How much evidence of a step fault survives minimum-variance run-to-run control?

Conventions. Runs are numbered t = …, −1, 0, 1, …, and the fault starts with run 0. In chemical-mechanical polishing (CMP) with polish time T_t, the removed thickness minus its target R* is

y_t = r (T_t − θ) − R* + N_t.

Here r is the removal rate, θ a dead time before removal starts, and N_t the process disturbance. The disturbance is an IMA(1,1) process:

N_t = N_{t−1} + a_t − q a_{t−1}, with 0 < q < 1.

The shocks a_t are independent and Gaussian, with mean 0 and variance s². Each y_t is measured without error before T_{t+1} is set. The parameters r, θ, R*, q and s are known, and λ = 1 − q.

PROBLEM 1. The controller and its white output

Find the polish-time rule that minimises the mean square of y_t.

Solution. Split off the newest shock by defining M_t = N_t − a_t. The disturbance equation gives

M_t = N_{t−1} − q a_{t−1} = M_{t−1} + λ a_{t−1}.

So M_t is fixed by the past. Let the controller start with the correct value of M. For any rule that uses past data,

y_t = a_t + [r (T_t − θ) − R* + M_t].

The bracket is independent of a_t, so the mean square of y_t is s² plus the mean square of the bracket. The minimum s² is reached when the bracket is zero:

T_t = θ + (R* − M_t)/r.

Then y_t = a_t, which is white noise. Since a_t = N_t − M_t, the update of M is an exponentially weighted moving average (EWMA):

M_{t+1} = M_t + λ a_t = λ N_t + (1 − λ) M_t.

In terms of the measured output, the rule is

T_{t+1} = T_t − (λ/r) y_t.

PROBLEM 2. The trace of a step fault

From run 0 on, the dead time is shorter by Δ > 0, while r stays the same. The controller keeps its rule. Find the output.

Solution. At a given polish time the removal is now larger by J = rΔ. The polish time of run 0 was set before the fault, so y_0 = a_0 + J. For t ≥ 0 the offset J cancels from the difference of successive outputs:

y_{t+1} − y_t = r (T_{t+1} − T_t) + N_{t+1} − N_t
= −λ y_t + a_{t+1} − q a_t.

With 1 − λ = q this becomes

y_{t+1} − a_{t+1} = q (y_t − a_t).

Hence, j runs after the fault starts,

y_j = a_j + J q^j.

The noise is still white with variance s², and the fault is a decaying pulse in its mean. The lost part of the step has moved into the polish time. Summing the corrections gives its mean shift at run j:

−(λ/r) J (1 + q + … + q^(j−1)) = −Δ (1 − q^j).

PROBLEM 3. The finite signal-to-noise ratio

The fault time is known. Which weighted sum of the n outputs y_0, …, y_{n−1} has the largest squared signal-to-noise ratio, and what is its limit for large n?

Solution. For weights w_j, not all zero, the sum Σ w_j y_j has mean J Σ w_j q^j under the fault and variance s² Σ w_j². Its squared signal-to-noise ratio is

J² (Σ w_j q^j)² / (s² Σ w_j²).

By the Cauchy–Schwarz inequality this is at most J² Σ q^(2j) / s², with equality for w_j proportional to q^j. The geometric sum over j = 0, …, n−1 gives

ρ_n² = J² (1 − q^(2n)) / [s² (1 − q²)].

As n grows, ρ_n² rises towards

ρ∞² = J² / [s² (1 − q²)].

This limit is finite. The first run alone supplies J²/s², which is the fraction 1 − q² of the limit.

PROBLEM 4. From signal-to-noise ratio to detection probability

Show that no test on finitely many runs escapes this limit. Let the false-alarm probability be at most α.

Solution. Outputs before run 0 have the same distribution with and without the fault and are independent of the later shocks, so they do not enter the likelihood ratio. For the n later outputs its logarithm is

ln Λ_n = (J/s²) Σ q^j y_j − (J²/(2s²)) Σ q^(2j).

It increases with S_n = Σ q^j y_j. By the Neyman–Pearson lemma, the most powerful test therefore raises an alarm when S_n exceeds a threshold.

Let Φ be the standard normal distribution function and define z_p by Φ(z_p) = 1 − p. Without the fault, S_n is Gaussian with mean 0 and variance s² G_n, where G_n = Σ q^(2j). The threshold is thus z_α s √G_n. The fault moves the mean to J G_n, so the detection probability is

P_n = Φ(ρ_n − z_α) < Φ(ρ∞ − z_α).

The right-hand side is below 1 and does not depend on n.

Now require a detection probability 1 − β, with α < 1 − β < 1. Some finite n achieves it if and only if ρ∞ > z_α + z_β, that is, if J exceeds

J_min = s √(1 − q²) (z_α + z_β).

PROBLEM 5. Do the polish-time log or frozen feedback help?

Compare the evidence under the controller with the evidence under any other rule that sets T_t from past outputs, including a constant polish time.

Solution. Use the logged polish times to subtract the known, fault-free effect of the recipe:

x_t = y_t − r (T_t − θ) + R*.

From run 0 on, x_t = N_t + J. Now apply the EWMA offline, starting from m_0 = M_0:

e_t = x_t − m_t, m_{t+1} = m_t + λ e_t.

The first residual is e_0 = a_0 + J. The later ones obey

e_{t+1} − e_t = a_{t+1} − q a_t − λ e_t,

which is the recursion of Problem 2. So e_t = a_t + J q^t under every such rule.

The outputs can be recovered from the residuals and the rule, and the residuals from the outputs and the rule. Both records therefore carry the same likelihood ratio. The polish times add nothing to it, because the rule fixes them from past outputs.

With a constant polish time the mean output stays shifted by J, yet ρ∞ is unchanged. Feedback changes where the step is visible. The limit itself comes from the wandering disturbance, against which a lasting offset must be recognised.

PROBLEM 6. A sudden slurry change behind polish-time feedback

A model CMP process has an assumed removal rate r = 3 nm/s, an assumed shock standard deviation s = 2 nm and an assumed disturbance parameter q = 0.6. A slurry change shortens the dead time by an assumed Δ = 1.5 s and leaves r unchanged. The permitted false-alarm probability is 0.001. How detectable is the change, and how large must a step be for a detection probability of 0.95?

Solution. The step in removed thickness is J = rΔ = 4.50 nm. The EWMA weight is λ = 0.40. The formulas of Problems 2 to 4 give the table below. Each row is a separate test of fixed length n at the stated false-alarm probability.

Runs n | Mean offset in last run (nm) | ρ_n | Detection probability
1 | 4.50 | 2.25 | 0.200
2 | 2.70 | 2.62 | 0.320
3 | 1.62 | 2.75 | 0.365
5 | 0.583 | 2.80 | 0.387
Limit | 0 | 2.81 | 0.391

The total squared signal-to-noise ratio is limited to ρ∞² = 7.91. The first run supplies 64 % of it. After five runs, 0.60 % is still to come. The detection probability stays below one half for every finite record, even though the start of the fault is known.

For the required detection probability, z_α = 3.09 and z_β = 1.64. The step must exceed

J_min = 7.58 nm,

which corresponds to a dead-time change of 2.53 s. The slurry change in this model is smaller, so waiting for more wafers cannot bring its detection to the required probability. Meanwhile the mean polish time moves towards a value 1.5 s shorter, and by Problem 5 the log of that movement contains no further evidence.

The plot below shows the detection probability against the step J for one run, two runs and the limit of large n, with s = 2 nm, q = 0.6 and a false-alarm probability of 0.001 held fixed. Further runs raise the curve only as far as the limit, which crosses the required probability of 0.95 at J_min. At the step of the slurry change, J = 4.50 nm, even the limit stays below one half.

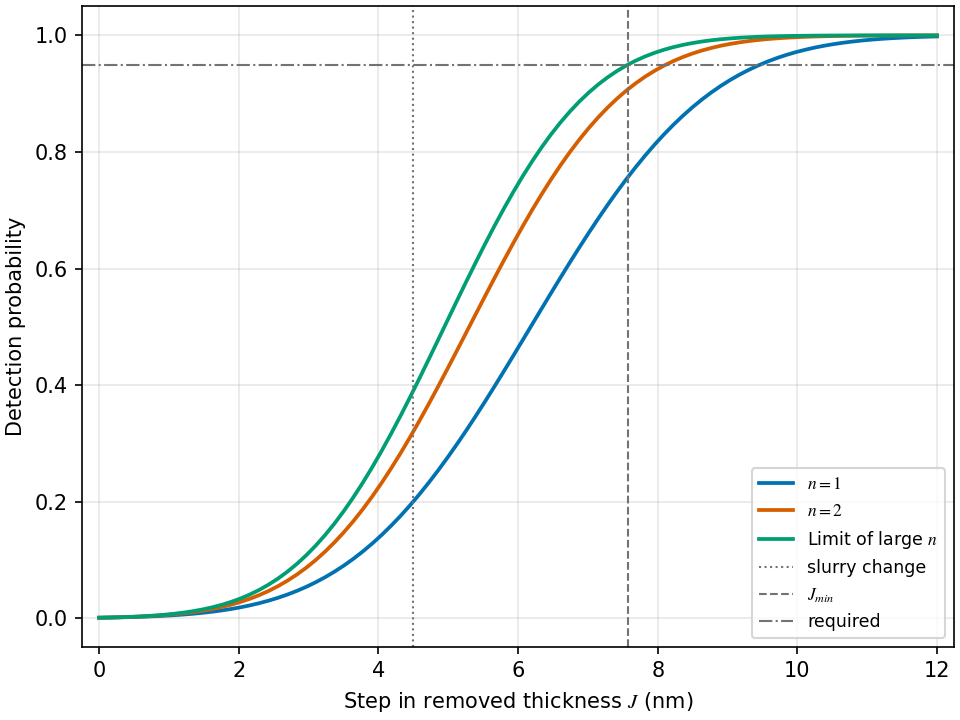

The result holds for a known IMA(1,1) disturbance with Gaussian shocks, a correctly initialised controller, error-free measurement before the next run, and an additive step at a known time:

fault in the output after j runs: J q^j
total squared signal-to-noise ratio: J² / [s² (1 − q²)]